# How does the kink energy set the wandering and the stiffness of a step on Ag(001)?

> A single step on Ag(001) runs along a close-packed row at 300 K, and I follow it over 100 nm. My notes give
> $$\langle[x(y)-x(0)]^2\rangle=\frac{kT\,y}{B},\qquad B=\frac{2kT}{a}\sinh^2\frac{\epsilon}{2kT}.$$
> How do these two formulas follow from the statistics of kinks, and how far does the step wander over this length?

## Answer

Count the kinks in one atomic column, add up the columns, and compare the sum with a fluctuating elastic line. The seven problems below do this in order.

**Model and conventions.** The top layer of an fcc (001) surface is a square net with spacing $a$, and its close-packed rows join nearest neighbours. The $y$ axis lies along such a row and the $x$ axis lies in the surface, perpendicular to it. The step edge is a single-valued function $x(y)$, so it has no overhangs. Between column $i-1$ and column $i$ the edge jumps by $n_i a$, where $n_i$ is any integer. The energy of $N$ columns is

$$E=NE_0+\epsilon\sum_{i=1}^{N}|n_i| .$$

Here $E_0$ is the energy of a straight step per column, and $\epsilon$ is the kink energy per lattice spacing of jump. The step is isolated, so no term couples it to other steps. The end at $y=0$ is held and the other end is free. Write $K=\epsilon/kT$ and $q=e^{-K}$, with $\epsilon>0$ and hence $0<q<1$.

---

### Problem 1: one column

Find the probability that a column carries a kink, and the mean square jump $\langle n^2\rangle$.

**Solution.** The energy is a sum over columns, so the jumps are independent. Each has the weight $q^{|n|}$. The normalising sum is a geometric series on each side of $n=0$:

$$z=\sum_{n=-\infty}^{\infty}q^{|n|}=1+\frac{2q}{1-q}=\frac{1+q}{1-q}=\coth\frac K2 .$$

The value $n=0$ has probability $1/z$, so a kink of any size has probability

$$c=1-\frac1z=\frac{2q}{1+q}.$$

For the mean square, apply $q\,d/dq$ twice to the geometric series. This gives $\sum_{n\ge1}n^2q^n=q(1+q)/(1-q)^3$, and therefore

$$\langle n^2\rangle=\frac{2q(1+q)}{(1-q)^3}\,\frac{1-q}{1+q}=\frac{2q}{(1-q)^2}.$$

Dividing numerator and denominator by $q$ turns the denominator into $(e^{K/2}-e^{-K/2})^2=4\sinh^2(K/2)$. Hence

$$\boxed{\langle n^2\rangle=\frac{1}{2\sinh^2(K/2)}}$$

The weights are even in $n$, so $\langle n\rangle=0$.

---

### Problem 2: many columns

Find the mean square displacement of the free end after $N$ columns.

**Solution.** The displacement is $X=x(Na)-x(0)=a\sum_i n_i$. Its square contains diagonal terms and cross terms:

$$\langle X^2\rangle=a^2\sum_i\langle n_i^2\rangle+a^2\sum_{i\ne j}\langle n_i\rangle\langle n_j\rangle .$$

Independence has been used to factor the cross terms, and they vanish because $\langle n\rangle=0$. With $y=Na$,

$$\langle X^2\rangle=Na^2\langle n^2\rangle=\frac{a\,y}{2\sinh^2(K/2)} .$$

The edge is a random walk in which $y$ plays the part of time. The mean square displacement is linear in $y$ from the first column on.

---

### Problem 3: the elastic line

Let $\gamma(\theta)$ be the free energy of the step per unit of its own length, at an angle $\theta$ to the row. Show that the quadratic energy of small slopes contains the stiffness $B=\gamma(0)+\gamma''(0)$. Find the wandering of such a line, and read off $B$ for the kinked step.

**Solution.** A piece of step with slope $p=dx/dy=\tan\theta$ has length $\sqrt{1+p^2}\,dy$. Its free energy per unit length along $y$ is

$$f(p)=\sqrt{1+p^2}\;\gamma(\arctan p).$$

Differentiating once gives $f'(p)=(\gamma'+p\gamma)/\sqrt{1+p^2}$. Differentiating again at $p=0$ gives $f''(0)=\gamma''(0)+\gamma(0)=B$. The reflection $x\to-x$ makes $f'(0)=0$. To second order in the slope, the energy above that of the straight line is therefore

$$H=\int_0^y\frac B2\left(\frac{dx}{dy'}\right)^2dy' .$$

Divide the line into $M$ straight segments, each of length $\Delta=y/M$ along $y$. If segment $j$ rises by $u_j$, its energy is $Bu_j^2/(2\Delta)$. The Boltzmann factor is a Gaussian in each $u_j$ separately, with

$$\langle u_j\rangle=0,\qquad\langle u_j^2\rangle=\frac{kT\Delta}{B}.$$

The sum of $M$ independent rises has variance $MkT\Delta/B$, from which $M$ drops out:

$$\boxed{\langle[x(y)-x(0)]^2\rangle=\frac{kT\,y}{B}}$$

The elastic line and the kinked step wander equally if $kT/B=a/[2\sinh^2(K/2)]$, that is, if

$$\boxed{B=\frac{2kT}{a}\sinh^2\frac{\epsilon}{2kT}}$$

This value of $B$ comes from matching fluctuations. Problem 4 obtains it from the free energy of a tilted step.

---

### Problem 4: the same stiffness from tilting the step

Compute $f(p)$ for the kink model and verify that $f''(0)$ equals the $B$ of Problem 3.

**Solution.** Give each configuration the extra factor $e^{\eta\sum_i n_i}$, with $|\eta|<K$ so that the sums converge. One column then contributes

$$z(\eta)=\sum_n e^{-K|n|+\eta n}=\frac{\sinh K}{\cosh K-\cosh\eta}.$$

Sort the configurations of $N$ columns by their mean slope $p=\sum_i n_i/N$. Those with slope $p$ contribute $e^{-Naf(p)/kT}$ times $e^{N\eta p}$. As $N\to\infty$, the largest term fixes the exponent:

$$\ln z(\eta)-\frac{E_0}{kT}=\max_p\left[\eta p-\frac{a f(p)}{kT}\right].$$

Since $f$ is convex, this Legendre transform can be inverted:

$$\frac{a f(p)}{kT}=\frac{E_0}{kT}+\eta p-\ln z(\eta),\qquad p=\frac{d\ln z}{d\eta}=\frac{\sinh\eta}{\cosh K-\cosh\eta}.$$

With $w=e^\eta$, the relation between $p$ and $\eta$ becomes $(1+p)w^2-2pw\cosh K-(1-p)=0$. For $|p|<1$ the product of the roots is negative, so one root is positive:

$$e^{\eta}=\frac{p\cosh K+\sqrt{1+p^2\sinh^2K}}{1+p}.$$

To first order in $p$ this is $\eta=(\cosh K-1)\,p$. Differentiating $f$ gives $f'(p)=kT\eta/a$, because the terms in $d\eta/dp$ cancel. Hence

$$f''(0)=\frac{kT}{a}(\cosh K-1)=\frac{2kT}{a}\sinh^2\frac K2=B .$$

The straight-step energy $E_0$ has dropped out. It adds a constant to $f$, so it changes $\gamma(0)$ and $\gamma''(0)$ by opposite amounts.

---

### Problem 5: is the displacement Gaussian?

The two descriptions share the same variance. Compare their fourth moments through the excess kurtosis $\kappa=\langle X^4\rangle/\langle X^2\rangle^2-3$.

**Solution.** For the elastic line, $X$ is a sum of independent Gaussian variables and is itself Gaussian, so $\kappa=0$.

For the kinked step, the cumulants of $n$ are the derivatives of $\ln z(\eta)$ at $\eta=0$. Put $D=\cosh K-1=aB/kT$ and expand:

$$\ln\frac{z(\eta)}{z(0)}=-\ln\left(1-\frac{\eta^2}{2D}-\frac{\eta^4}{24D}-\dots\right)=\frac{\eta^2}{2D}+\eta^4\left(\frac1{24D}+\frac1{8D^2}\right)+\dots$$

The second cumulant is $1/D$, in agreement with Problem 1. The fourth is $1/D+3/D^2$. Cumulants of independent variables add, so after $N$ columns

$$\kappa=\frac{N(1/D+3/D^2)}{(N/D)^2}=\frac{1}{N}\left(3+\frac{aB}{kT}\right).$$

The excess is positive and falls as $1/N$. A stiffer step needs more columns to reach the same $\kappa$, since its displacement is made of fewer kinks.

---

### Problem 6: what if kinks are limited to one spacing?

Allow $n=-1,0,1$ and nothing else. Find the stiffness $B_1$ and compare it with $B$.

**Solution.** The normalising sum is now $1+2q$, and $\langle n^2\rangle=2q/(1+2q)$. Problems 2 and 3 give $B=kT/(a\langle n^2\rangle)$ for any independent, symmetric jumps, so

$$B_1=\frac{kT}{a}\left(1+\frac{e^{K}}2\right).$$

The unrestricted result can be written as $B=(kT/a)(e^K/2-1+e^{-K}/2)$. Subtraction leaves

$$B_1-B=\frac{kT}{a}\left(2-\frac{e^{-K}}2\right)>0 .$$

The limited step is stiffer at every temperature. The $\sinh^2$ formula thus belongs to unrestricted kinks whose energy grows in proportion to their size.

---

### Problem 7: the step at 300 K over 100 nm

Apply the results to a model of the (001) step in the question.

**Solution.** The question supplies neither the spacing nor the kink energy. I use an assumed spacing $a=$ 0.29 nm and an assumed kink energy $\epsilon=$ 0.1 eV. The numbers below are results of this model, not measured properties of silver.

*Length.* The whole number of columns nearest to the requested length is $N=$ 345, which gives $y=Na=$ 100.05 nm.

*Kinks.* The thermal energy is $kT=$ 25.9 meV, so $K=$ 3.87. A column carries a kink with probability $c=$ 0.0409. The expected number of kinked columns is $Nc=$ 14.1, at a mean spacing $a/c=$ 7.08 nm.

*Stiffness.* The formula of Problem 3 gives

$B=\dfrac{2kT}{a}\sinh^2\dfrac K2=$ 2.04 eV/nm.

*Wandering.* The mean square displacement is

$\langle X^2\rangle=\dfrac{kT\,y}{B}=$ 1.26 nm²,

and its root is **1.12 nm**, or 3.88 lattice spacings.

*Shape.* The excess kurtosis of Problem 5 is $\kappa=$ 0.0752.

*Limited kinks.* With jumps of at most one spacing, the stiffness is $B_1=$ 2.22 eV/nm and the root mean square displacement is 1.08 nm.

*Dependence on the assumed energy.* At fixed $T$, $a$ and $y$, $\langle X^2\rangle$ is proportional to $1/\sinh^2(\epsilon/2kT)$. Its logarithmic derivative is

$$\frac{\partial\ln\langle X^2\rangle}{\partial\epsilon}=-\frac{1}{kT}\coth\frac{\epsilon}{2kT}.$$

To first order, raising $\epsilon$ by 1 meV lowers the mean square displacement by 4.03 percent. The full formula with three assumed kink energies gives:

| $\epsilon$ (eV) | $B$ (eV/nm) | root mean square displacement (nm) |
|---|---|---|
| 0.08 | 0.897 | 1.70 |
| 0.1 | 2.04 | 1.12 |
| 0.12 | 4.53 | 0.755 |

A larger kink energy makes kinks rarer, the step stiffer and its wandering smaller.

How does the wandering change with the kink energy, and where does it matter that kinks can be larger than one spacing? The plot shows the root mean square displacement against $\epsilon$ for both kink models, with $T=$ 300 K, $a=$ 0.29 nm and $y=$ 100.05 nm held fixed. Both curves fall as $\epsilon$ grows; they are far apart at small kink energies, where the unrestricted step wanders much more, and nearly merge at large ones.

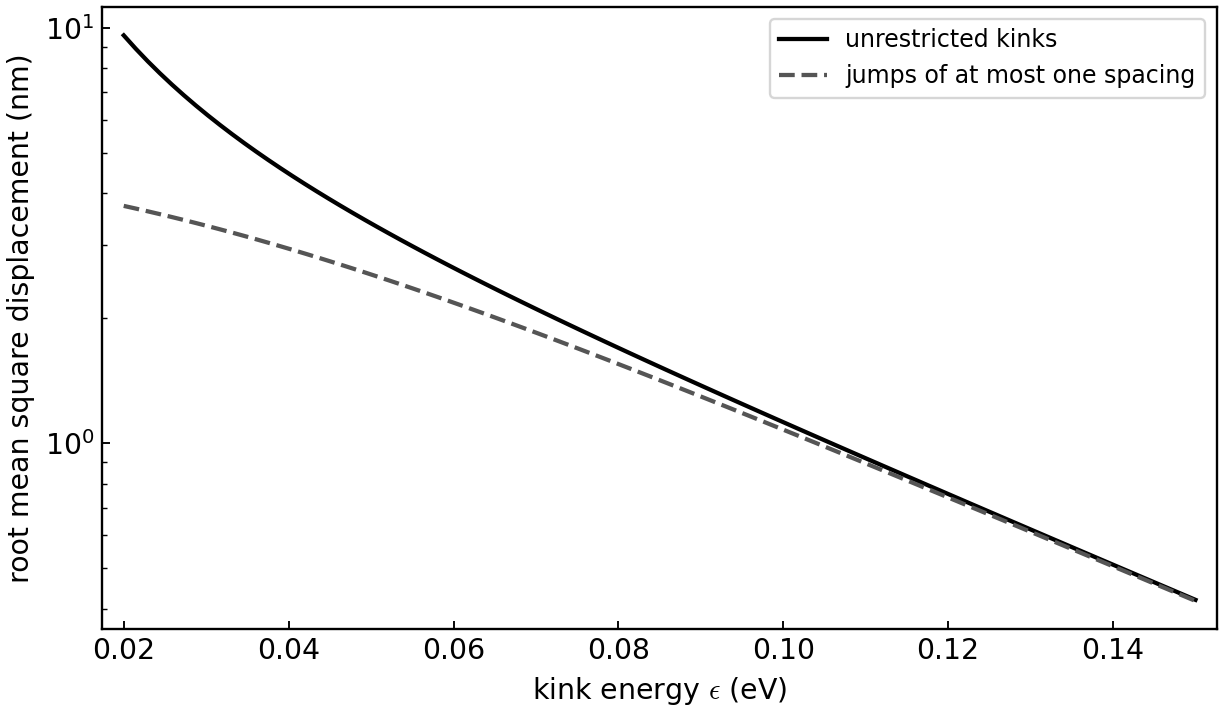

